\section*{Comments on the band mass in the spherical cell}

\paragraph{Conventions.} An electron of mass $m$ moves in a local periodic potential with one atom per cell. The cell is replaced by a sphere of equal volume and radius $r_s$, centred on the nucleus, and the potential in it is a spherical function $V(r)$, the same for all angular momenta. The Bloch function is $\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$, and $\mathbf p=-i\hbar\nabla$. The function at $\mathbf k=0$ is the real $s$ function $\psi_0(r)$ with energy $E_0$, normalised by
\begin{equation}
4\pi\int_0^{r_s}\psi_0^2\,r^2\,dr=1 .
\end{equation}
The periodicity of $u_{\mathbf k}$ is imposed at opposite points of the sphere. With $\mathbf n$ a unit vector and $\partial_r$ the outward derivative,
\begin{equation}
u(r_s\mathbf n)=u(-r_s\mathbf n),\qquad
\partial_r u(r_s\mathbf n)=-\partial_r u(-r_s\mathbf n).
\end{equation}
The minus sign is there because the outward directions at the two points are opposite. The level $E_0$ is assumed nondegenerate under these conditions. A prime on a radial function means $d/dr$.

\subsection*{Comment 1, on ``expand the energy to second order''}

\textbf{Problem 1.} Show that $\psi_0'(r_s)=0$, and express the energy to order $k^2$ through the first-order change $u_1$ of the periodic factor.

\textbf{Solution.} The function $\psi_0$ has the same outward slope at opposite points, while the second condition demands opposite slopes. Hence $\psi_0'(r_s)=0$.

The factor $u_{\mathbf k}$ obeys
\begin{equation}
\left[H_0+\frac{\hbar}{m}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m}\right]u_{\mathbf k}=E(\mathbf k)\,u_{\mathbf k},
\qquad H_0=\frac{p^2}{2m}+V .
\end{equation}
Put $u_{\mathbf k}=\psi_0+u_1+u_2+\dots$ and $E=E_0+E_1+E_2+\dots$, where the index counts powers of $k$. Each order is multiplied by $\psi_0$ and integrated over the sphere. For any $u$ that obeys the surface conditions, Green's theorem gives
\begin{equation}
\int\psi_0(H_0-E_0)u\,dV
=-\frac{\hbar^2}{2m}\oint\left(\psi_0\,\partial_ru-u\,\partial_r\psi_0\right)dS=0 .
\end{equation}
The second term vanishes because $\psi_0'(r_s)=0$. The first vanishes because $\psi_0$ is constant on the sphere and the slopes $\partial_r u$ cancel in opposite pairs.

The first order therefore leaves $E_1=(\hbar/m)\int\psi_0\,\mathbf k\cdot\mathbf p\,\psi_0\,dV$, which is zero because the integrand is odd. The second order leaves
\begin{equation}
E_2=\frac{\hbar^2k^2}{2m}+\frac{\hbar}{m}\int\psi_0\,\mathbf k\cdot\mathbf p\,u_1\,dV .
\end{equation}

\subsection*{Comment 2, on ``the $p$ function at the energy $E_0$''}

\textbf{Problem 2.} Find $u_1$, and explain why it contains a $p$ solution taken at $E_0$ and not at a $p$ level of its own.

\textbf{Solution.} Since $E_1=0$, the first-order equation is
\begin{equation}
(H_0-E_0)u_1=-\frac{\hbar}{m}\mathbf k\cdot\mathbf p\,\psi_0
=\frac{i\hbar^2}{m}\,\mathbf k\cdot\nabla\psi_0 .
\end{equation}
The right side is odd under inversion. An even part of $u_1$ would solve the equation without a source, so it would be a multiple of $\psi_0$. Such a multiple adds to $E_2$ a multiple of the integral that gave $E_1=0$, and it is set to zero. Thus $u_1$ is odd.

A particular solution follows from
\begin{equation}
(H_0-E_0)(\mathbf k\cdot\mathbf r\,\psi_0)=-\frac{\hbar^2}{m}\,\mathbf k\cdot\nabla\psi_0 ,
\end{equation}
in which the cross term of the Laplacian alone survives. It is $-i\,\mathbf k\cdot\mathbf r\,\psi_0$. Taken by itself, it makes $e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$ equal to $\psi_0$ to first order, which does not meet the surface conditions for $\mathbf k\neq0$. A solution of the equation without a source must be added. The source has the angular dependence $\cos\theta$, with $\theta$ the angle between $\mathbf k$ and $\mathbf r$, so the added term is a $p$ function. The operator acting on it is $H_0-E_0$, and this fixes its energy at $E_0$.

Let $R_1(r)$ be the solution, regular at the origin, of
\begin{equation}
R_1''+\frac{2}{r}R_1'-\frac{2}{r^2}R_1-\frac{2m}{\hbar^2}(V-E_0)R_1=0 .
\end{equation}
Then
\begin{equation}
u_1=ik\cos\theta\,f(r),\qquad f=C\,R_1-r\,\psi_0 .
\end{equation}
An odd function with equal values at opposite points is zero there. Hence $f(r_s)=0$ and
\begin{equation}
C=\frac{r_s\,\psi_0(r_s)}{R_1(r_s)} .
\end{equation}
The slope condition holds for every odd function and adds nothing. If $R_1(r_s)$ were zero, a $p$ state would satisfy the surface conditions at $E_0$, which the assumed nondegeneracy excludes.

\subsection*{Comment 3, on ``the integrals reduce to surface values''}

\textbf{Problem 3.} With $E(\mathbf k)=E_0+\alpha\hbar^2k^2/2m$ to second order, derive $\alpha=m/m^*$ in terms of surface values of $\psi_0$ and $R_1$.

\textbf{Solution.} In $E_2$ the gradient is moved from $u_1$ to $\psi_0$ by partial integration. The surface term is zero because $u_1$ vanishes on the sphere. The angular integral of $\cos^2\theta$ is $4\pi/3$, so
\begin{equation}
\alpha=1-\frac{8\pi}{3}\int_0^{r_s}f\,\psi_0'\,r^2\,dr .
\end{equation}

The part of the integral with $r\psi_0$ follows from partial integration and the normalisation:
\begin{equation}
\int_0^{r_s}r^3\psi_0\psi_0'\,dr=\frac{r_s^3\psi_0(r_s)^2}{2}-\frac{3}{8\pi}.
\end{equation}

For the part with $R_1$, insert $r\psi_0$ into the differential operator of the $p$ equation. The $s$ equation for $\psi_0$ then gives
\begin{equation}
\left[\frac{d^2}{dr^2}+\frac{2}{r}\frac{d}{dr}-\frac{2}{r^2}-\frac{2m}{\hbar^2}(V-E_0)\right]r\psi_0=2\psi_0' .
\end{equation}
This step uses the same $V$ for $s$ and $p$ waves. Multiply by $r^2R_1$, subtract $r^2\,r\psi_0$ times the equation for $R_1$, and integrate. The left side is a total derivative, and with $\psi_0'(r_s)=0$
\begin{equation}
2\int_0^{r_s}R_1\psi_0'\,r^2\,dr
=r_s^2\,\psi_0(r_s)\left[R_1(r_s)-r_sR_1'(r_s)\right].
\end{equation}
Multiplication by $C/2$ and subtraction of the first part give
\begin{equation}
\int_0^{r_s}f\psi_0'r^2dr=\frac{3}{8\pi}-\frac{r_s^3\psi_0(r_s)^2}{2}\,\frac{r_sR_1'(r_s)}{R_1(r_s)} .
\end{equation}
The constant $3/8\pi$ cancels the free-electron term 1 in $\alpha$. What remains is the Bardeen formula:
\begin{equation}
\boxed{\;\alpha=\frac{m}{m^*}=\gamma\,\frac{r_sR_1'(r_s)}{R_1(r_s)},\qquad
\gamma=\frac{4\pi}{3}r_s^3\,\psi_0(r_s)^2\;}
\end{equation}
The scale of $R_1$ drops out, whereas the scale of $\psi_0$ is fixed by its normalisation.

\subsection*{Comment 4, on ``for free electrons the mass is $m$''}

\textbf{Problem 4.} Test the formula in an empty cell, rewrite it for $P_1=rR_1$, and find the sign of $\alpha-1$ when $E_0$ is the lowest $s$ level of the cell.

\textbf{Solution.} For constant $V$ the lowest function $\psi_0$ is constant and $E_0=V$. The normalisation gives $\gamma=1$. The regular $p$ solution is $R_1\propto r$, so its logarithmic derivative times $r_s$ is 1, and $\alpha=1$.

Since $r_sP_1'/P_1=1+r_sR_1'/R_1$ at $r_s$, the second form is
\begin{equation}
\alpha=\gamma\left[\frac{r_sP_1'(r_s)}{P_1(r_s)}-1\right].
\end{equation}
The term $-1$ belongs to $P_1$ and is absent with $R_1$.

For the sign, let $h_1$ be the radial Hamiltonian for $p$ waves. The equations of Comments 2 and 3 give $(h_1-E_0)f=(\hbar^2/m)\psi_0'$. Replacing $\psi_0'$ in the integral for $\alpha$ and integrating by parts with $f(r_s)=0$ gives
\begin{equation}
1-\alpha=\frac{8\pi m}{3\hbar^2}\int_0^{r_s}\left[\frac{\hbar^2}{2m}f'^2+\frac{\hbar^2}{mr^2}f^2+(V-E_0)f^2\right]r^2dr .
\end{equation}
The lowest $s$ level with zero slope at $r_s$ is the minimum of the radial energy functional over functions with free boundary value. The first and third terms together are therefore not negative. The centrifugal term is positive unless $f=0$. Hence $\alpha\le1$, and equality requires $f=0$, which means $\psi_0'=0$ and a constant potential.

\subsection*{Comment 5, on ``$r_s$'' when a cell holds two electrons}

\textbf{Problem 5.} A cell holds $Z$ valence electrons. State which radius enters $\gamma$, and find the Fermi wave number and the mean band energy for a parabolic band.

\textbf{Solution.} All surface conditions were imposed on the sphere that has the volume $\Omega=4\pi r_s^3/3$ of the whole cell. Therefore $r_s$ is the cell radius. The sphere that holds one electron has the radius $r_e=r_s/Z^{1/3}$. Each orbital is normalised to one in the cell, whatever its occupation, so
\begin{equation}
\gamma=\Omega\,\psi_0(r_s)^2
\end{equation}
is the surface density of one orbital divided by its mean density. With $r_e^3$ in place of $r_s^3$ the prefactor would be too small by the factor $Z$, and an empty divalent cell would give $\alpha=1/2$ instead of 1.

The electron density is $Z/\Omega$. With two spin states for each $\mathbf k$ and a spherical Fermi surface,
\begin{equation}
k_F^3=\frac{3\pi^2Z}{\Omega},\qquad k_Fr_s=\left(\frac{9\pi Z}{4}\right)^{1/3}.
\end{equation}
If the quadratic law is used for all $k\le k_F$, the mean of $k^2$ over the sphere is $3k_F^2/5$, and the mean energy per electron is
\begin{equation}
\bar E=E_0+\frac35\,\alpha\,\frac{\hbar^2k_F^2}{2m}.
\end{equation}

\subsection*{Comment 6, on ``apply this to beryllium''}

\textbf{Problem 6.} Treat Be as a spherical cell with $Z$ = 2 and evaluate $\gamma$, $\alpha$ and the mean band energy for a model potential with a flat core and a flat outer shell.

\textbf{Solution.} The model has an assumed cell radius $r_s$ of 1.25 \AA{} and an assumed core radius $r_c$ of 0.5 \AA. The potential is zero for $r<r_c$ and $-V_s$ for $r_c<r<r_s$. The depth $V_s$ is taken as the shell average of the Coulomb attraction to an ion of charge $Ze$; the repulsion between the two valence electrons is left out of the model:
\begin{equation}
V_s=\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{3(r_s^2-r_c^2)}{2(r_s^3-r_c^3)} .
\end{equation}
This gives a depth of 31.0 eV.

\emph{The $s$ function.} Write $\psi_0\propto P/r$, and let $q^2=2m(E_0+V_s)/\hbar^2$ and $\kappa^2=-2mE_0/\hbar^2$. In the shell, the function
\begin{equation}
P(r)=\cos q(r_s-r)-\frac{\sin q(r_s-r)}{qr_s}
\end{equation}
has $P(r_s)=1$ and $P'(r_s)=1/r_s$, which is the condition $\psi_0'(r_s)=0$. In the core $P\propto\sinh\kappa r$. Continuity of $P$ and $P'$ at $r_c$ requires
\begin{equation}
\kappa\coth\kappa r_c=\frac{P'(r_c)}{P(r_c)},\qquad \kappa^2+q^2=\frac{2mV_s}{\hbar^2}.
\end{equation}
The root is $qr_s$ = 0.775, and $E_0$ = −29.5 eV on the scale where the core potential is zero. For this root $q(r_s-r_c)<\pi/2$, so $P$ rises with $r$ through the shell, and it is positive at $r_c$. The function has no node, and $E_0$ is the lowest $s$ level of the model.

The normalisation turns $\gamma$ into
\begin{equation}
\gamma=\frac{r_s\,P(r_s)^2}{3\int_0^{r_s}P^2\,dr},
\end{equation}
with the value 1.10. The orbital is denser at the surface than on average.

\emph{The $p$ function.} At the same energy $E_0$, with $j_1(z)=\sin z/z^2-\cos z/z$ and $y_1(z)=-\cos z/z^2-\sin z/z$,
\begin{equation}
R_1=\begin{cases}
g(r)=\dfrac{\cosh\kappa r}{\kappa r}-\dfrac{\sinh\kappa r}{(\kappa r)^2}, & r<r_c,\\
A\,j_1(qr)+B\,y_1(qr), & r_c<r<r_s .
\end{cases}
\end{equation}
Write $j(r)=j_1(qr)$ and $y(r)=y_1(qr)$. Continuity of $R_1$ and $R_1'$ gives, with all functions taken at $r_c$,
\begin{equation}
A=\frac{g\,y'-g'\,y}{j\,y'-j'\,y},\qquad
B=\frac{j\,g'-j'\,g}{j\,y'-j'\,y}.
\end{equation}
At the cell surface $r_sR_1'/R_1$ = 0.902.

\emph{The mass.} The product of the two factors is
\begin{equation}
\alpha=\gamma\,\frac{r_sR_1'(r_s)}{R_1(r_s)},
\end{equation}
which gives $\alpha$ = 0.9914 and $m^*/m$ = 1.009. The surface factor $\gamma$ exceeds 1 and the logarithmic derivative is below 1, so the two factors act on the mass in opposite directions. Their product is below 1, as Comment 4 requires for the lowest $s$ level. A common shift of the core and shell potentials moves $E_0$ by the same amount and leaves $q$, $\kappa$ and $\alpha$ unchanged.

The surface factor $\gamma$ and the logarithmic derivative $r_sR_1'(r_s)/R_1(r_s)$ are compared with their product $\alpha$ as the core radius varies, for $Z$ = 2 and $r_s$ = 1.25 \AA, with $V_s$ recalculated for each $r_c$. As the core grows, $\gamma$ rises above 1 and the logarithmic derivative falls below it, while $\alpha$ stays much closer to 1 than either factor.

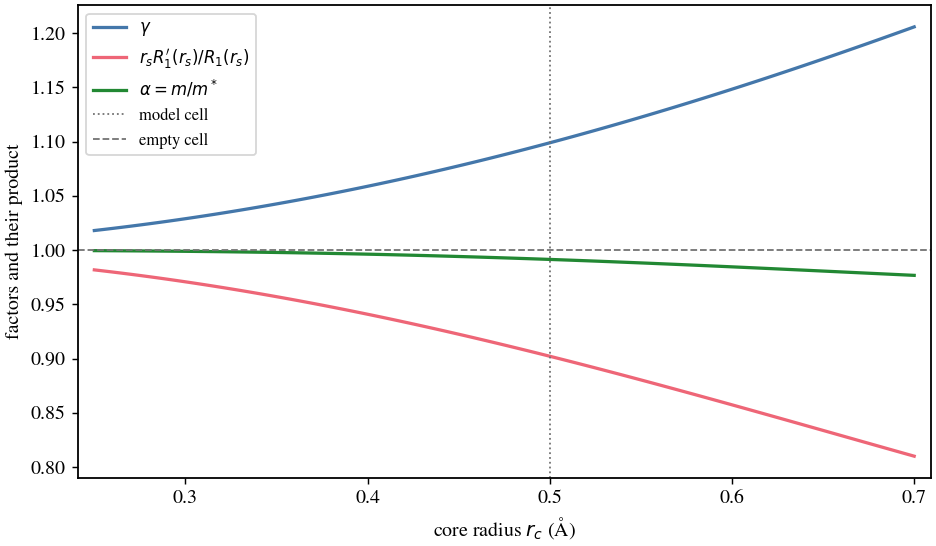

\emph{The two electrons.} For $Z$ = 2 the Fermi wave number is 1.93 \AA$^{-1}$. With the quadratic law used up to $k_F$, the occupied band is 14.1 eV wide. The mean energy lies 8.48 eV above $E_0$, at $\bar E$ = −21.1 eV. These values belong to the model cell with its assumed radii and flat potentials.